ELECTRON LEAKAGE INTO THE RESISTIVE p-SIDE OF AN ULTRAVIOLET LED: SOLUTION KEY

QUESTION

An ultraviolet LED has a p-AlGaN layer of hole conductivity s_p behind its electron blocking layer. The current density is J, and the electron density just beyond the blocking layer is n_p. Electrons in the p-layer have mobility μ_n, diffusion coefficient D and lifetime τ. Show by two different methods that, for a long p-layer and small leakage, the electron leakage current density is

J_L = e n_p [v/2 + √(v²/4 + D/τ)],   v = μ_n J/s_p.

State what each method assumes, and show how the leakage passes from diffusion-limited to drift-limited as J rises.

CONVENTIONS AND COMMON PREMISES

The x axis points from the blocking layer into the p-layer. The plane x = 0 lies in the neutral p-material just beyond the blocking layer, and the p-contact is at x = L. The elementary charge e is positive. J and J_L are positive magnitudes of conventional current flowing towards −x. Electrons that leak towards +x carry conventional current towards −x, so J_L is a part of J.

The composition of the p-layer is uniform, and so is its polarisation. The divergence of the polarisation is then zero, and there is no polarisation charge inside the layer. Polarisation charge at the blocking layer acts on the problem through the value of n_p, which is given.

The hole density is taken as uniform, so the hole current is pure drift. Let E be the magnitude of the field, which points towards −x, and let J_n(x) be the electron current density. Conservation of total current gives

s_p E = J − J_n(x).

Recombination removes electrons along the path, so J_n(x) lies between 0 and J_L. The field therefore lies between (J − J_L)/s_p and J/s_p. For J_L ≪ J it is uniform to leading order:

E = J/s_p.

Electrons move against the field, that is, towards +x and away from the blocking layer. Their drift velocity is

v = μ_n E = μ_n J/s_p.

The abbreviation

q = √(v²/4 + D/τ)

is used throughout. It has the dimension of a velocity. The claim to be proved is J_L = e n_p (v/2 + q).

ROUTE A: STATIONARY TRANSPORT EQUATION

Step A1. Balance of electrons.

The electron flux towards +x is the sum of drift and diffusion:

Γ(x) = v n − D dn/dx.

In the steady state the flux lost per unit length equals the recombination rate, dΓ/dx = −n/τ. With uniform v and D this becomes

D n'' − v n' − n/τ = 0.

Step A2. Removal of the first derivative.

Put n(x) = exp(vx/2D) u(x). Then

n' = exp(vx/2D) [u' + v u/(2D)],
n'' = exp(vx/2D) [u'' + v u'/D + v² u/(4D²)].

On insertion the terms in u' cancel. What is left is

D u'' − [v²/(4D) + 1/τ] u = 0.

The bracket equals q²/D, so u'' = (q/D)² u.

Step A3. Boundary conditions.

At the blocking layer n(0) = n_p. The p-contact is taken as a perfect sink, n(L) = 0. The combination of exponentials that meets both conditions is

n(x) = n_p exp(vx/2D) sinh[q(L − x)/D] / sinh(qL/D).

Step A4. Flux at the blocking layer.

The slope at x = 0 is

n'(0) = n_p [v/(2D) − (q/D) coth(qL/D)].

Hence

Γ(0) = v n_p − D n'(0) = n_p [v/2 + q coth(qL/D)].

Half of the drift term is cancelled by the slope of the factor exp(vx/2D). This is the origin of v/2 in the result.

Step A5. Long layer.

Write the hyperbolic cotangent as

coth(qL/D) = [1 + exp(−2qL/D)] / [1 − exp(−2qL/D)].

It tends to 1 as L → ∞. Multiplying the flux by e gives

J_L = e n_p [v/2 + √(v²/4 + D/τ)].

This is the required result.

Check by counting recombination. In the long layer the profile becomes n = n_p exp(−x/ℓ) with

ℓ = D/(q − v/2).

Since (q − v/2)(q + v/2) = D/τ, the decay length is also ℓ = τ(q + v/2). The total recombination current is e∫n dx/τ = e n_p ℓ/τ = e n_p (q + v/2), in agreement with the flux at x = 0.

ROUTE B: RANDOM PATHS OF SINGLE ELECTRONS

This route finds the leakage by following electrons in time and counting where they recombine. The stationary equation is not solved.

Step B1. An auxiliary source.

Replace the blocking layer and everything to its left by more of the same p-material, with the same drift velocity v. The medium then extends from x = −∞ to x = +∞. A source in the plane x = 0 releases S electrons per unit area and time. S is chosen so that the density in that plane is n_p.

An electron released at time zero has, after a time t, a Gaussian displacement with mean vt and variance 2Dt. It has survived with probability exp(−t/τ). The density of surviving electrons per released electron is therefore

G(x,t) = exp(−t/τ) exp[−(x − vt)²/(4Dt)] / √(4πDt).

Step B2. Why the right half of this problem is the p-layer.

The function G obeys ∂G/∂t = D ∂²G/∂x² − v ∂G/∂x − G/τ. Summed over all release times, it gives a steady density that obeys the stationary balance at every x > 0. The long p-layer obeys the same balance, with the same density n_p at x = 0 and with density and slope vanishing far away.

Let u now denote the difference of the two densities. Then u(0) = 0, and u and u' vanish at infinity. Multiply D u'' − v u' − u/τ = 0 by u and integrate over x > 0. The drift term gives v[u²/2] between the limits, which is zero. Integration of the first term by parts leaves

∫ (D u'² + u²/τ) dx = 0.

Both terms in the integrand are non-negative, so u = 0. The two densities coincide for x > 0, and so do the fluxes entering that region.

Step B3. Density in the source plane.

In the steady state, electrons of every age t are present. At x = 0 the exponent of G is −t/τ − v²t/(4D) = −q²t/D. Thus

n_p = S ∫₀^∞ exp(−q²t/D)/√(4πDt) dt.

For a > 0 the standard integral is

∫₀^∞ exp(−at)/√(4πDt) dt = 1/(2√(Da)).

With a = q²/D this gives

n_p = S/(2q).

Step B4. Fraction that recombines on the right.

A surviving electron of age t is at x > 0 with probability

P(t) = ½ {1 + erf[v√t/(2√D)]}.

The probability of recombining between t and t + dt is exp(−t/τ) dt/τ. The fraction of released electrons that recombine at x > 0 is

f = ∫₀^∞ P(t) exp(−t/τ) dt/τ.

Integrate by parts. The boundary term is P(0) = ½, and the derivative of P is

dP/dt = (v/2) exp[−v²t/(4D)] / √(4πDt).

The remaining integral is v/2 times the integral of Step B3:

f = ½ + (v/2) · 1/(2q) = ½ + v/(4q).

Step B5. Leakage.

Electrons may cross the plane x = 0 many times. In the steady state, however, the net flux into x > 0 must equal the recombination there, which is S f. With S = 2q n_p,

J_L = e S f = 2 e n_p q [½ + v/(4q)] = e n_p (q + v/2).

Insertion of q gives

J_L = e n_p [v/2 + √(v²/4 + D/τ)],

as in Route A.

WHAT EACH ROUTE ASSUMES

Both routes assume:
• a steady state in one dimension;
• uniform composition, hole density, μ_n, D and τ;
• recombination at the rate n/τ, linear in the electron density;
• small leakage, J_L ≪ J, which fixes the uniform field J/s_p;
• a given density n_p at x = 0.

Route A assumes in addition:
• the local flux law Γ = v n − D n';
• a p-contact that holds the electron density at zero, before the limit L → ∞ is taken.

For this contact the route shows what "long" means: coth(qL/D) must be close to 1, or qL/D ≫ 1.

Route B assumes in addition:
• electrons that move independently of one another;
• Gaussian displacements with mean vt and variance 2Dt;
• a survival probability exp(−t/τ) that does not depend on the path;
• an unbounded layer from the start, with density and slope vanishing far from the source.

Route B uses the local balance to identify the auxiliary problem with the p-layer. The value of the leakage comes from the two time integrals.

FROM DIFFUSION-LIMITED TO DRIFT-LIMITED

Define the current density at which v = √(D/τ):

J_x = (s_p/μ_n) √(D/τ).

With w = J/J_x the result reads

J_L = e n_p √(D/τ) [w/2 + √(w²/4 + 1)].

For J ≪ J_x the bracket tends to 1 and J_L → e n_p √(D/τ). This is the diffusion limit.

For J ≫ J_x the bracket tends to w and J_L → e n_p v = e n_p μ_n J/s_p. This is the drift limit.

At x = 0 the drift current is e n_p v. Its share of the leakage is

e n_p v/J_L = 2/[1 + √(1 + 4/w²)].

The share rises steadily from 0 to 1 as J rises. It equals ½ at w = 1/√2, so drift and diffusion contribute equally at J = J_x/√2. The share does not contain n_p. The passage therefore also holds when n_p changes with J, as long as the leakage stays small.

The condition of small leakage follows from the result itself. With β = e μ_n n_p/s_p,

J_L/J = β [½ + √(¼ + (J_x/J)²)].

In the drift limit the ratio tends to β, so β ≪ 1 is required. In the diffusion limit it tends to β J_x/J, so J ≫ β J_x is required as well. The diffusion-limited range is thus β J_x ≪ J ≪ J_x.

NUMERICAL EVALUATION FOR A MODEL LED

The temperature is 300 K. All material parameters are assumed values of a model p-layer:
• electron mobility μ_n = 50 cm²/(V s);
• electron lifetime τ = 0.1 ns;
• hole density p = 10¹⁷ cm⁻³;
• hole mobility μ_p = 2 cm²/(V s);
• electron density beyond the blocking layer n_p = 10¹³ cm⁻³, held fixed for all currents;
• layer thickness L = 500 nm.

The hole conductivity is s_p = e p μ_p = 0.0320 A/(V cm). For non-degenerate electrons the Einstein relation gives D = μ_n k_B T/e = 1.29 cm²/s. Then

√(D/τ) = 1.14 × 10⁵ cm/s,
J_x = 72.9 A/cm²,
β = 0.00250.

At J = 10 A/cm²:
v = 1.56 × 10⁴ cm/s
J_L = 0.195 A/cm², which is 1.95 % of J
drift share at x = 0: 12.8 %

At J = 100 A/cm²:
v = 1.56 × 10⁵ cm/s
J_L = 0.346 A/cm², which is 0.346 % of J
drift share at x = 0: 72.3 %

At J = 1000 A/cm²:
v = 1.56 × 10⁶ cm/s
J_L = 2.51 A/cm², which is 0.251 % of J
drift share at x = 0: 99.5 %

Diffusion carries the larger part of the leakage at the lowest current, and drift carries the larger part at the two higher ones. Without drift, the same n_p would give e n_p √(D/τ) = 0.182 A/cm² at every current. At J = 100 A/cm² drift thus raises the leakage by a factor of 1.90.

The leakage stays close to the diffusion limit at low J and bends upwards to join the drift limit at high J; the two limits cross at J_x = 72.9 A/cm². Plotted is J_L for the long layer against J, together with e n_p √(D/τ) and e n_p v, at T = 300 K with n_p = 10¹³ cm⁻³, s_p = 0.0320 A/(V cm), μ_n = 50 cm²/(V s) and τ = 0.1 ns held fixed.

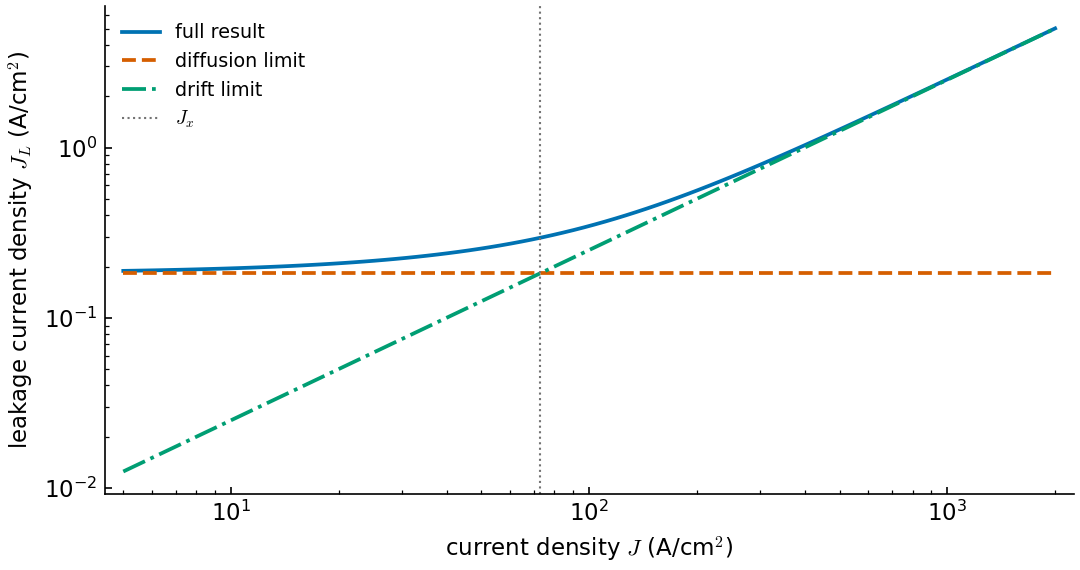

The finite thickness is checked with Step A4. It raises the leakage by the fraction q[coth(qL/D) − 1]/(q + v/2). At J = 10 A/cm² this is 2.8 × 10⁻⁴. The numerator is proportional to z(coth z − 1) = 2z/[exp(2z) − 1] with z = qL/D, which falls as z grows, while the denominator rises with J. The fraction is therefore smaller still at the two higher currents, and the model layer is long in the sense of the result.